The yellow and dark red curves run side by side on the left, then both shoot up and become one. Between them lies a factor of 10⁴ in stress time. So on the right, waiting longer doesn't change which bonds are most common among the broken ones.

The model: Si–H bonds at a transistor's Si/SiO₂ interface break at rate $\nu e^{-E/kT}$, with $\nu=10^{13}$ s⁻¹, and never heal. Their barriers $E$ follow a logistic distribution with centre $E_m$ and width parameter $\sigma$. My shortcut for the broken fraction is the sharp front: count everything below $E_f=kT\ln(\nu t)$ as broken and everything above as intact. $T$ is fixed, so moving right in the plot means narrowing the distribution.

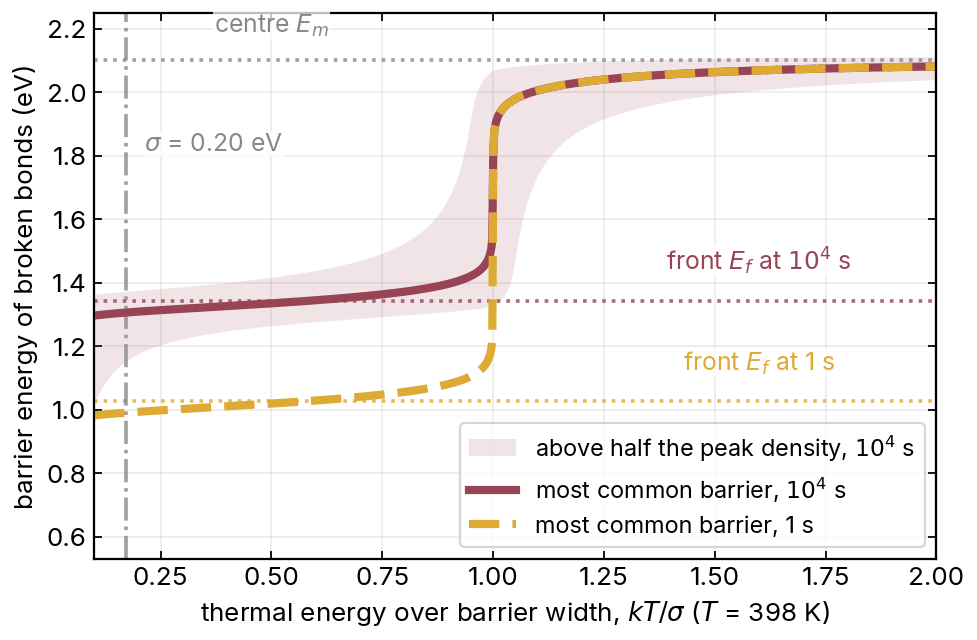

Left side first. From 1 s to 10⁴ s the front climbs by

$$kT\ln 10^4 = 0.0343\times 9.21 = 0.316\ \text{eV}.$$

Measured at the dash-dotted line, the vertical gap between the curves agrees. There the broken bonds follow the front, as the shortcut assumes.

What takes over on the right? Above the front, few bonds have broken, so their density is the supply of bonds times the rate. Well below $E_m$ the supply grows as $e^{E/\sigma}$, while the rate falls as $e^{-E/kT}$. For $\sigma<kT$ the supply wins: going up in energy, there are more broken bonds, until the distribution begins to round off near its centre. The peak should sit where the two slopes cancel:

$$\frac{1}{\sigma}\tanh\frac{E_m-E}{2\sigma}=\frac{1}{kT}.$$

No $t$ in it, which would explain the merging. Test at the right edge, $kT=2\sigma$: the tanh must be ½, so $E_m-E=1.10\,\sigma=1.10\times0.01715=0.019$ eV. Marked off below the grey dotted line, that lands on the merged curve. Good.

The same argument accounts for the swollen band. When the two exponentials cancel, the density of broken bonds is nearly flat from the front to the neighbourhood of the centre. Going straight up through the band at the jump, I can see which two dotted lines it almost connects. A single "typical barrier" means little there.

Now the cost of using the shortcut in the wrong place. Its early law is $F\propto t^{kT/\sigma}$, so at the right edge it makes the broken fraction grow by $(10^4)^2=10^8$ between the two times. But the bonds that matter there sit far above the front, barely depleted, and break at a steady total rate. The fraction grows by only 10⁴.

So the two settings do different jobs. $\sigma$, compared with $kT$, decides whether the front or the bulk of the distribution supplies the broken bonds. Stress time moves the front, and that shifts the typical barrier only in the first case. My working value, $\sigma=0.20$ eV, is safely on that side.